In a polymer film filled with thin impermeable flakes, a flake tilted by $\theta$ (the angle between its normal and the film normal) obstructs diffusion in proportion to $\cos^2\theta$. One cosine selects the part of the concentration gradient that drives gas against the face; the other projects the resulting concentration jump back onto the film normal. With Nielsen's coefficient for flat flakes, the permeability relative to the unfilled binder is

$$\frac{P}{P_0}=\frac{1-f}{\tau},\qquad \tau=1+\frac{af}{2}\langle\cos^2\theta\rangle,$$

where $f$ is the flake volume fraction, $a$ the ratio of diameter to thickness, and $\tau$ the tortuosity.

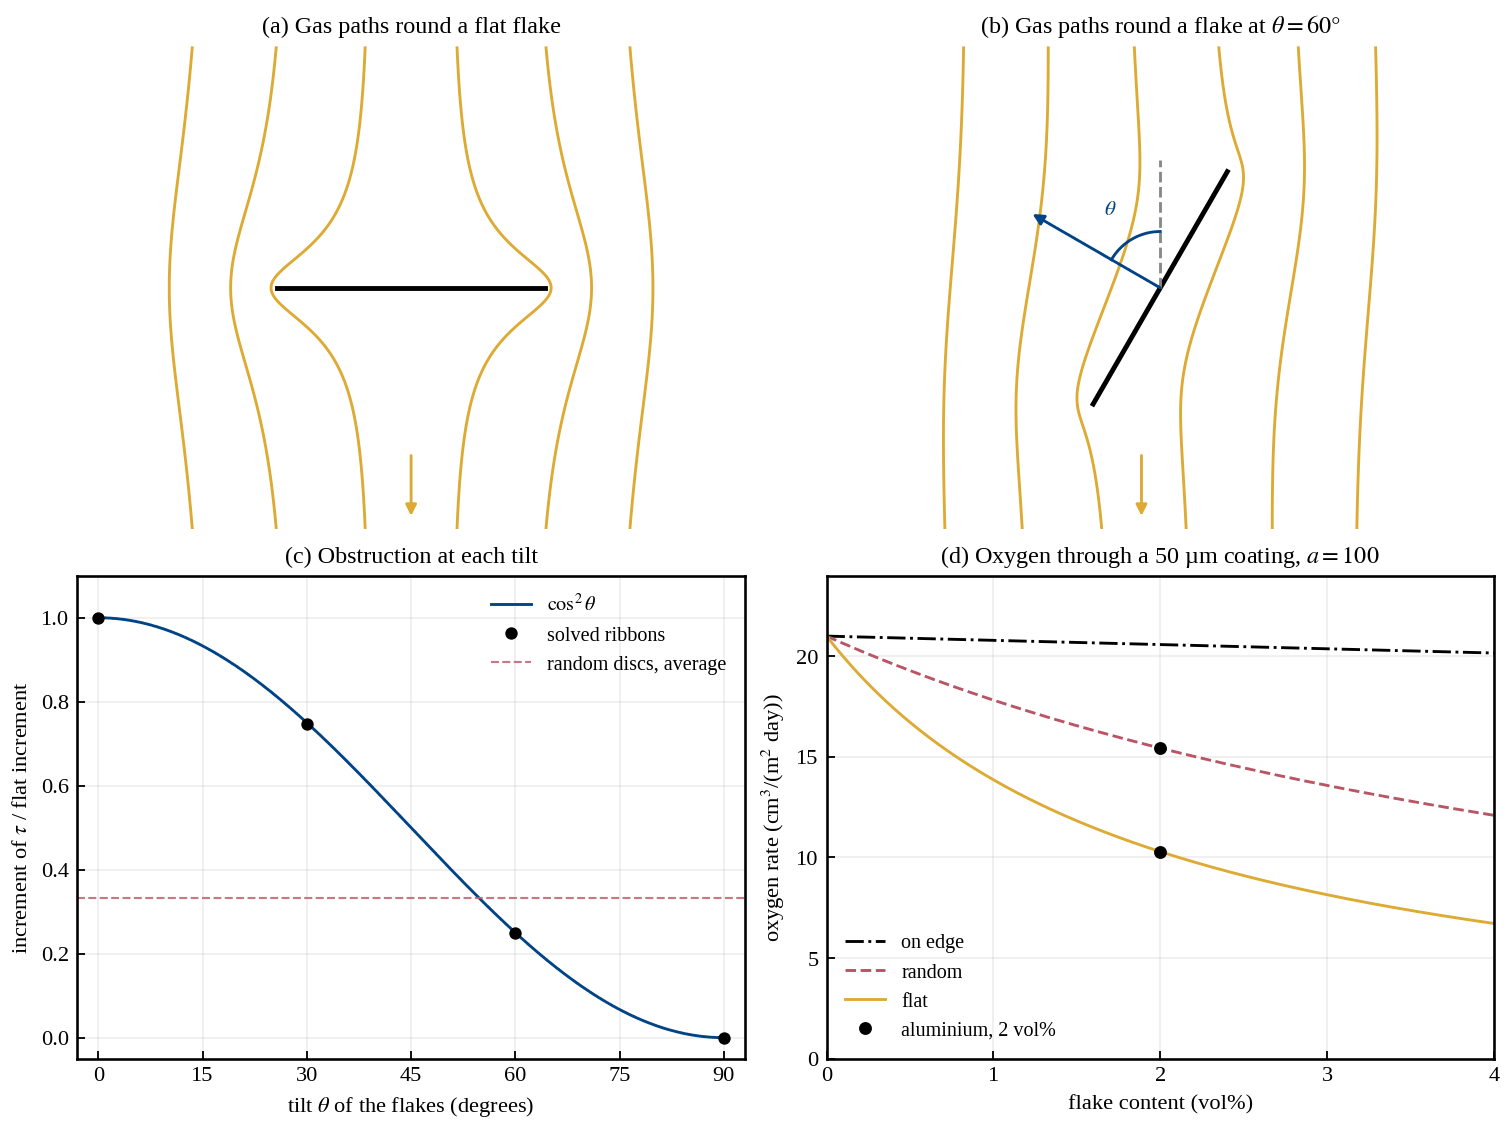

The points in (c), from the diffusion equation solved for a periodic array of ribbons, test the angular law. For discs pointing in all directions equally, $\langle\cos^2\theta\rangle=1/3$; the dashed line meets the curve at the single tilt that would obstruct equally well.

Orientation and loading enter $\tau$ only through the product $f\langle\cos^2\theta\rangle$, so tilting flakes is equivalent to diluting flat ones. Panel (d), the model applied to a coating with plausible aluminium-flake values, shows this exchange: compare the height of the random curve at 3 vol% with that of the flat curve at 1 vol%. The small mismatch, about 2%, comes from the factor $1-f$, which alone gives the on-edge curve its slope.

**Use on a new case.** Let the same coating hold 4 vol% of flakes, all tilted by 60° as in (b) but leaning equally in all directions about the film normal. Panel (c) gives the weight, about one quarter, so the flat equivalent is again 1 vol%. Take the flat curve's value there and multiply by $0.96/0.99$ to correct for the displaced binder. The formula gives the same result directly: $21.0\times0.96/1.50=13.4$ cm³/(m² day).

The law is derived for dilute flakes. At $af=4$, as here, neighbours disturb one another's surroundings, and the result is a model estimate.